\section*{Question: does the strain term survive in a relaxed Si/SiGe superlattice?}

I anneal a (001) superlattice of alternating Si and Si$_{1-y}$Ge$_y$ layers, with $y$ = 0.3, at 800\,$^\circ$C. The layers are equally thick, the period is $\Lambda$ = 16\,nm, and the mean Ge fraction is therefore $\bar x = y/2$ = 0.150.

The layers are relaxed one by one. At every depth, and at every moment of the anneal, the in-plane lattice spacing equals the stress-free spacing of the local composition. I want the decay rate $d\ln I/dt$ of the first X-ray satellite late in the anneal, when the Ge fraction $x$ differs little from $\bar x$.

For a coherent superlattice I have
\begin{equation}
D_{\rm int}=\left[(1-x)D^*_{\rm Ge}+xD^*_{\rm Si}\right]\left[1-\frac{2Wx(1-x)}{kT}+\frac{2\eta^2Y\Omega\,x(1-x)}{kT}\right].
\label{eq:coh}
\end{equation}
Here $D^*_{\rm Ge}$ and $D^*_{\rm Si}$ are tracer diffusivities, $Wx(1-x)$ is the mixing energy per atom, $\eta=d\ln a/dx$ is the relative change of the stress-free lattice parameter $a$ with Ge fraction, $Y$ is the biaxial modulus and $\Omega$ is the volume per atom.

My inputs are these:
\begin{itemize}
\item Assumed tracer diffusivities at $\bar x$: $D^*_{\rm Ge}$ = 2 × 10⁻¹⁹\,cm$^2$/s and $D^*_{\rm Si}$ = 10⁻¹⁹\,cm$^2$/s, the same with and without strain.
\item Assumed $W$ = 0.03\,eV, $\eta$ = 0.04 and $\Omega$ = 0.02\,nm$^3$.
\item Compiled elastic constants of silicon, $C_{11}$ = 165.64\,GPa and $C_{12}$ = 63.94\,GPa (Oses 2018), assumed to hold for all layers at the anneal temperature.
\end{itemize}

Can I put these numbers into (\ref{eq:coh}) as it stands?

\section*{Answer}

No. With your kind of relaxation the last term of (\ref{eq:coh}) drops out, and the model gives $d\ln I/dt$ = −5.23 × 10⁻⁶\,s$^{-1}$. There is a tempting argument for keeping the term, so I start with that argument and then take it apart.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is the rate it ends with.}

Let $s$ be the composition whose stress-free spacing equals the actual in-plane spacing. The free energy per atom is
\begin{equation}
\varphi(x,s)=kT\left[x\ln x+(1-x)\ln(1-x)\right]+Wx(1-x)+B(x-s)^2,\qquad B=\eta^2Y\Omega .
\label{eq:phi}
\end{equation}
In the relaxed layers $s=x$, so the elastic energy is zero. Its curvature with respect to $x$, however, is $2B$ whatever the value of $s$. Since interdiffusion is driven by the gradient of $\partial\varphi/\partial x$, the attempt writes
\begin{equation}
\frac{\partial}{\partial z}\frac{\partial\varphi}{\partial x}
=\frac{\partial^2\varphi}{\partial x^2}\,\frac{\partial x}{\partial z}
\qquad\mbox{(wrong here)}
\label{eq:bad}
\end{equation}
and concludes that relaxation leaves (\ref{eq:coh}) untouched. With the inputs above, the second bracket of (\ref{eq:coh}) becomes 1.017, the interdiffusion coefficient 1.88 × 10⁻¹⁹\,cm$^2$/s, and the satellite rate −5.80 × 10⁻⁶\,s$^{-1}$. All three are false for the relaxed stack.

\subsection*{The symptom}

Look at the second bracket, the thermodynamic factor $\Phi$. In a stress-free film the elastic energy is zero for every composition profile, so only mixing entropy and mixing energy can drive the atoms. The entropy alone gives $\Phi=1$. A positive $W$ makes the mixing energy $Wx(1-x)$ concave, which lowers the curvature of the free energy, so $\Phi$ must lie below 1. The attempt returns 1.017, which is above 1.

The number gives the slip away because $B$ = 36.0\,meV exceeds $W$ in this model. For $B<W$ the factor would stay below 1 and look innocent. A check that works for any $B>0$ is to set $W=0$: a stress-free ideal solution must then give $\Phi=1$, whereas the attempt gives $1+2Bx(1-x)/kT$.

The thermodynamic factor $\Phi$ is plotted against $W$ for the attempt and for a stress-free film, where only mixing entropy and mixing energy count, with $\bar x$ = 0.150, the temperature of 800\,$^\circ$C and $B$ = 36.0\,meV held fixed. The attempt lies above the stress-free line by the same amount at every $W$, but it exceeds 1 only to the left of $W=B$. At $W=0$ the stress-free line starts at 1, while the attempt starts at 1.10.

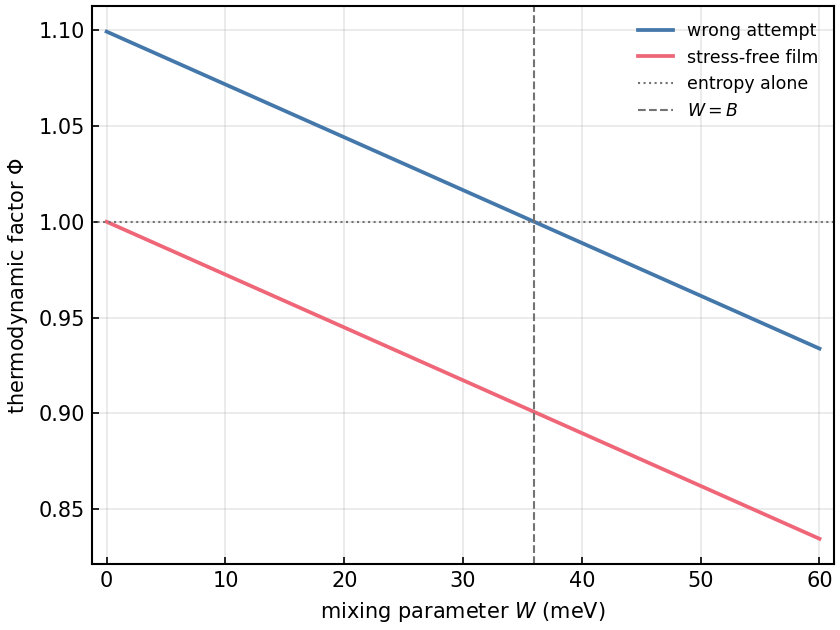

\subsection*{The faulty line}

The faulty line is (\ref{eq:bad}). It differentiates along $z$ as if $s$ were the same at every depth. By (\ref{eq:phi}),
\begin{equation}
\frac{\partial\varphi}{\partial x}=g'(x)+2B(x-s),
\end{equation}
where $g(x)$ is the part of $\varphi$ without elastic energy. Its gradient has two strain contributions:
\begin{equation}
\frac{\partial}{\partial z}\frac{\partial\varphi}{\partial x}
=\left[g''(x)+2B\right]\frac{\partial x}{\partial z}-2B\,\frac{\partial s}{\partial z}.
\label{eq:good}
\end{equation}
In a coherent stack all layers share one in-plane spacing. Then $\partial s/\partial z=0$ and the term $2B$ stays. In your stack $s=x$ at every depth, so $\partial s/\partial z=\partial x/\partial z$ and the two strain contributions cancel.

\subsection*{The mended derivation}

\textbf{Elastic energy.} Let $\epsilon$ be the in-plane strain of a layer, measured from its stress-free state, and $\epsilon_\perp$ the strain along the (001) normal. The energy density of the cubic crystal is
\begin{equation}
u=\frac{C_{11}}{2}\left(2\epsilon^2+\epsilon_\perp^2\right)+C_{12}\left(\epsilon^2+2\epsilon\epsilon_\perp\right).
\end{equation}
The normal stress vanishes, so $\partial u/\partial\epsilon_\perp=0$ and $\epsilon_\perp=-2C_{12}\epsilon/C_{11}$. Substitution gives
\begin{equation}
u=Y\epsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},
\end{equation}
which is 180\,GPa for the constants above. To first order in the misfit $\epsilon=-\eta(x-s)$, and multiplication of $u$ by $\Omega$ gives the last term of (\ref{eq:phi}).

\textbf{Chemical potentials.} I take $\Omega$ as constant, leave out gradient energy, and let the dislocations add no composition-dependent energy. Vacancies are kept in equilibrium by sources and sinks that add or remove lattice planes parallel to the layers. Then
\begin{equation}
\mu_{\rm Ge}=\varphi+(1-x)\frac{\partial\varphi}{\partial x},\qquad
\mu_{\rm Si}=\varphi-x\frac{\partial\varphi}{\partial x}.
\end{equation}
Differentiation along $z$ produces in both potentials an extra term $(\partial\varphi/\partial s)(\partial s/\partial z)$. It vanishes in the relaxed stack, where $\partial\varphi/\partial s=-2B(x-s)=0$. With (\ref{eq:good}) and $s=x$,
\begin{equation}
\frac{\partial\mu_{\rm Ge}}{\partial z}=(1-x)\,g''\frac{\partial x}{\partial z},\qquad
\frac{\partial\mu_{\rm Si}}{\partial z}=-x\,g''\frac{\partial x}{\partial z}.
\end{equation}

\textbf{Fluxes.} I give each species the mobility $D^*/kT$, without correlation corrections. Relative to the crystal lattice the fluxes are
\begin{equation}
J_{\rm Ge}=-\frac{xD^*_{\rm Ge}}{\Omega kT}\frac{\partial\mu_{\rm Ge}}{\partial z},\qquad
J_{\rm Si}=-\frac{(1-x)D^*_{\rm Si}}{\Omega kT}\frac{\partial\mu_{\rm Si}}{\partial z}.
\end{equation}
In the frame without net atomic flow the Ge flux is
\begin{equation}
J=J_{\rm Ge}-x\left(J_{\rm Ge}+J_{\rm Si}\right)
=-\frac{1}{\Omega}\left[(1-x)D^*_{\rm Ge}+xD^*_{\rm Si}\right]\frac{x(1-x)g''}{kT}\,\frac{\partial x}{\partial z}.
\end{equation}
From (\ref{eq:phi}), $g''=kT/[x(1-x)]-2W$. The relaxed interdiffusion coefficient is therefore
\begin{equation}
D_{\rm int}^{\rm rel}=\left[(1-x)D^*_{\rm Ge}+xD^*_{\rm Si}\right]\left[1-\frac{2Wx(1-x)}{kT}\right].
\label{eq:rel}
\end{equation}
For the coherent stack the same steps run with $g''+2B$ in place of $g''$ and return (\ref{eq:coh}).

\textbf{Satellite.} Late in the anneal I linearise about $\bar x$, so that $D_{\rm int}$ takes its value at $\bar x$. The first Fourier component of the composition, with amplitude $A$ and wave number $2\pi/\Lambda$, obeys
\begin{equation}
\frac{dA}{dt}=-D_{\rm int}\left(\frac{2\pi}{\Lambda}\right)^2A .
\end{equation}
I take the satellite intensity as proportional to $A^2$ with a constant prefactor. The square doubles the logarithmic rate:
\begin{equation}
\frac{d\ln I}{dt}=-\frac{8\pi^2D_{\rm int}}{\Lambda^2}.
\label{eq:sat}
\end{equation}

\textbf{Numbers.} At $T$ = 1073.15\,K the thermal energy $kT$ is 92.5\,meV. The first bracket of (\ref{eq:rel}) is 1.85 × 10⁻¹⁹\,cm$^2$/s and the second is 0.9173, now below 1 as it must be. Hence $D_{\rm int}^{\rm rel}$ = 1.70 × 10⁻¹⁹\,cm$^2$/s, and (\ref{eq:sat}) gives the rate −5.23 × 10⁻⁶\,s$^{-1}$.

\subsection*{The size of the error}

The tracer bracket and the period cancel in the ratio of the wrong rate to the right one:
\begin{equation}
\frac{(d\ln I/dt)_{\rm wrong}}{(d\ln I/dt)_{\rm right}}
=1+\frac{2\eta^2Y\Omega\,\bar x(1-\bar x)}{kT-2W\bar x(1-\bar x)} .
\end{equation}
For your superlattice this model ratio is 1.108. Keeping the strain term makes the predicted decay too fast by 10.8 percent.

The error changes sign if you go the other way and extract the tracer bracket from a measured slope. You would then divide by a thermodynamic factor that is too large, and the bracket would come out too small by 9.76 percent.

\subsection*{Check which relaxation you have}

The word ``relaxed'' does not settle the matter. What counts in (\ref{eq:good}) is how $s$ varies with depth.

\begin{itemize}
\item \textbf{The stack relaxes against the substrate as a unit.} If its layers stay coherent with each other, $s$ takes a new value that is the same at all depths. Then $\partial s/\partial z=0$, the strain term stays, and (\ref{eq:coh}) is the right formula.
\item \textbf{The in-plane spacing follows the local composition throughout.} This is your case. The strain term drops out and (\ref{eq:rel}) applies.
\item \textbf{The layers relax one by one, and then the spacing freezes.} Now $s(z)$ keeps a modulation of amplitude $S$ while $x$ continues to change. To first order in the amplitudes, the flux is proportional to $(g''+2B)A-2BS$. It stops at
\begin{equation}
A_\infty=\frac{2B}{g''+2B}\,S ,
\end{equation}
which is 0.0976 $S$ for your inputs. The composition modulation then does not decay to zero, and (\ref{eq:sat}) does not describe the satellite with either diffusion coefficient.
\end{itemize}

So before choosing between (\ref{eq:coh}) and (\ref{eq:rel}), compare the in-plane spacings of neighbouring layers with each other.